**Fading of the core composition of a capped dot**

Dear colleague,

The indium fraction at the centre of a capped InAs dot stays close to its initial value at the start of an anneal and finally falls as $t^{-3/2}$. Both statements follow from one closed formula, which I derive here and then evaluate for an anneal at 850 °C for 30 s.

## Premises

Let $c(\mathbf r,t)$ be the fraction of group-III sites occupied by indium, with gallium on the rest. The model rests on four premises.

1. The group-III sites have a uniform density $n$, so the lattice mismatch between InAs and GaAs is left out of the site count.
2. The indium flux is $\mathbf J=-nD\nabla c$, with an interdiffusivity $D$ that depends neither on position, nor on composition, nor on time. Strain drives no flux.
3. At $t=0$ the dot is a sphere of radius $R$ centred at the origin, with $c=c_0$ for $r<R$ and $c=0$ for $r>R$.
4. The matrix fills all space, and $c$ remains bounded.

Indium is conserved, so $n\,\partial c/\partial t=-\nabla\cdot\mathbf J$. With premises 1 and 2 this becomes

$$\frac{\partial c}{\partial t}=D\,\nabla^2 c .$$

## Step 1: the spreading of a point source

Consider the function

$$G(r,t)=\frac{1}{(4\pi Dt)^{3/2}}\,\exp\!\left(-\frac{r^2}{4Dt}\right),\qquad t>0 .$$

Its time derivative is

$$\frac{\partial G}{\partial t}=\left(-\frac{3}{2t}+\frac{r^2}{4Dt^2}\right)G .$$

For a function of $r$ alone, the Laplacian in three dimensions is $\partial_r^2+(2/r)\,\partial_r$. Since $\partial_r G=-rG/(2Dt)$,

$$\nabla^2G=\left(-\frac{1}{2Dt}+\frac{r^2}{4D^2t^2}\right)G-\frac{1}{Dt}\,G=\left(-\frac{3}{2Dt}+\frac{r^2}{4D^2t^2}\right)G .$$

Multiplication by $D$ reproduces $\partial G/\partial t$, so $G$ solves the diffusion equation.

Its integral over all space follows with $s=r/(2\sqrt{Dt})$:

$$\int_0^\infty 4\pi r^2\,G\,dr=\frac{4}{\sqrt\pi}\int_0^\infty s^2e^{-s^2}ds=\frac{4}{\sqrt\pi}\cdot\frac{\sqrt\pi}{4}=1 .$$

The part of this integral beyond a fixed distance $\rho>0$ starts at $s=\rho/(2\sqrt{Dt})$. This lower limit goes to infinity as $t\to0$, so that part vanishes. $G$ therefore describes a unit amount released at the origin.

## Step 2: the dot as a sum of point sources

The diffusion equation is linear, and it keeps its form when the origin is moved. Hence

$$c(\mathbf r,t)=c_0\int_{r'<R}G(|\mathbf r-\mathbf r'|,t)\,d^3r'$$

is a solution. Differentiation under the integral is allowed because, for $t>0$, $G$ is smooth and the region of integration is bounded.

Because $G$ is positive and integrates to one, $0\le c\le c_0$. Because $G$ concentrates at zero distance as $t\to0$, $c$ tends to $c_0$ at each point inside the sphere and to zero at each point outside. The spherical surface itself has zero volume. The uniqueness theorem for bounded solutions of the diffusion equation in all space then makes this the solution that the premises require.

## Step 3: the content at the centre

At $\mathbf r=0$ the distance to each source point is $r'$, and the integral can be taken over spherical shells:

$$c(0,t)=c_0\int_0^R\frac{4\pi r'^2}{(4\pi Dt)^{3/2}}\,e^{-r'^2/(4Dt)}\,dr' .$$

Substitute $r'=2\sqrt{Dt}\,s$ and define

$$u=\frac{R}{2\sqrt{Dt}} .$$

The factors of $\sqrt{Dt}$ cancel, and

$$c(0,t)=c_0\,\frac{4}{\sqrt\pi}\int_0^u s^2e^{-s^2}\,ds .$$

Now write $s^2e^{-s^2}=s\cdot\left(s\,e^{-s^2}\right)$ and integrate by parts, using $-\tfrac12e^{-s^2}$ as the antiderivative of $s\,e^{-s^2}$:

$$\int_0^u s^2e^{-s^2}ds=-\frac u2\,e^{-u^2}+\frac12\int_0^u e^{-s^2}ds=-\frac u2\,e^{-u^2}+\frac{\sqrt\pi}{4}\,\mathrm{erf}(u),$$

where $\mathrm{erf}(u)=(2/\sqrt\pi)\int_0^u e^{-s^2}ds$. This gives the central result:

$$\boxed{\,c(0,t)=c_0\,F(u),\qquad F(u)=\mathrm{erf}(u)-\frac{2u}{\sqrt\pi}\,e^{-u^2}\,}$$

The integral form shows that $F'(u)=(4/\sqrt\pi)\,u^2e^{-u^2}>0$. Since $u$ decreases with time, the core content decreases throughout the anneal. Radius, diffusivity and time enter through $u$ alone, so a dot of twice the radius needs four times the annealing time to reach the same fraction of its initial core content.

## Step 4: the start of the anneal

The fractional loss at the centre is

$$1-F(u)=\mathrm{erfc}(u)+\frac{2u}{\sqrt\pi}\,e^{-u^2},\qquad \mathrm{erfc}(u)=\frac{2}{\sqrt\pi}\int_u^\infty e^{-s^2}ds .$$

In the last integral $s/u\ge1$. Inserting this factor can therefore only enlarge the integral, which gives $\mathrm{erfc}(u)<e^{-u^2}/(u\sqrt\pi)$. Hence

$$1-F(u)<\frac{e^{-u^2}}{\sqrt\pi}\left(2u+\frac1u\right),\qquad e^{-u^2}=e^{-R^2/(4Dt)} .$$

As $t\to0$ the exponential vanishes faster than any power of $t$. The core therefore has an initial period of very slow loss, while indium is already leaving through the dot surface.

## Step 5: the late-time law

The convex function $e^{-y}$ lies above its tangent $1-y$ at $y=0$, so for $s>0$

$$1-s^2<e^{-s^2}<1 .$$

Multiply by $s^2$, integrate from $0$ to $u$, and multiply by $4/\sqrt\pi$:

$$\frac{4u^3}{3\sqrt\pi}\left(1-\frac{3u^2}{5}\right)<F(u)<\frac{4u^3}{3\sqrt\pi} .$$

As $t\to\infty$, $u\to0$ and the two bounds approach each other in ratio. With $u^3=R^3/[8(Dt)^{3/2}]$,

$$c(0,t)\;\to\;c_{\rm late}(t)=\frac{c_0R^3}{6\sqrt\pi\,(Dt)^{3/2}} ,$$

where the arrow means that the ratio of the two sides tends to one. This is the promised $t^{-3/2}$ decay. The same expression equals $c_0\,(4\pi R^3/3)\,G(0,t)$: at late times the centre responds as if all the indium had started from one point.

The bounds also tell you when the power law may be used. It overestimates the core content, by less than a fraction $3u^2/5$ of $c_{\rm late}$. To keep this fraction at or below a tolerance $\varepsilon$, it is sufficient that

$$t\ge t_\varepsilon=\frac{3R^2}{20\,D\,\varepsilon} .$$

For a fit on logarithmic axes, the local slope follows from $du/dt=-u/(2t)$:

$$-\frac{d\ln c(0,t)}{d\ln t}=\frac{uF'(u)}{2F(u)}=\frac{2u^3e^{-u^2}}{\sqrt\pi\,F(u)} .$$

It tends to $3/2$ as $u\to0$, because $F(u)$ then approaches $4u^3/(3\sqrt\pi)$ in ratio.

## Your anneal: 850 °C for 30 s

Take a model InAs dot in GaAs with $c_0=1$, an assumed radius $R=5$ nm, and an assumed interdiffusivity $D=0.1$ nm²/s at the annealing temperature. The temperature enters the calculation through this value of $D$. Then

$$2\sqrt{Dt}=3.46\ \text{nm},\qquad u=1.44,$$

and the boxed formula gives

$$c(0,t)=0.756 .$$

The model core thus retains 75.6 % of its initial indium fraction.

The late-time law would give 2.26 at the same moment. This exceeds $c_0$, so the anneal ends before the power law applies. For a tolerance of 10 %, the sufficient time is $t_\varepsilon=375$ s. At that time the full formula gives 0.0464 and the power law gives 0.0512.

The local slope at the end of your anneal is 0.559, which is below $3/2$. Fitting a $t^{-3/2}$ law to data around this time would therefore assign the wrong exponent to the model dot.

The annealing time $t$ is varied in the plot, which compares the full formula for the core content with the late-time law at fixed $R=5$ nm, $D=0.1$ nm²/s and $c_0=1$. The full formula first stays close to $c_0$, then bends down and approaches the power law from below. The two curves are still well apart at the end of your anneal and lie close together at $t_\varepsilon$, drawn for a tolerance of 10 %.

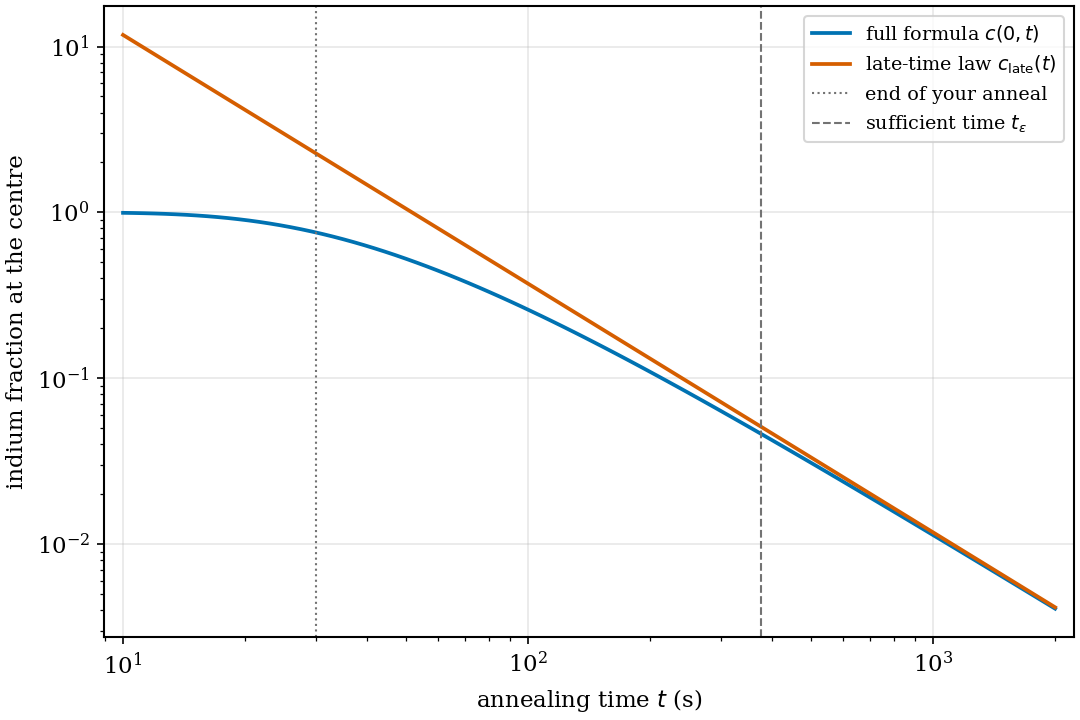

The result depends on the assumed diffusivity. With $D$ halved, the core content after the same anneal is 0.960; with $D$ doubled, it is 0.445. Conversely, if you know $R$, $c_0$ and the core content after the anneal, the monotonic function $F$ fixes one value of $u$, and the model then yields

$$D=\frac{R^2}{4u^2t} .$$

With best wishes.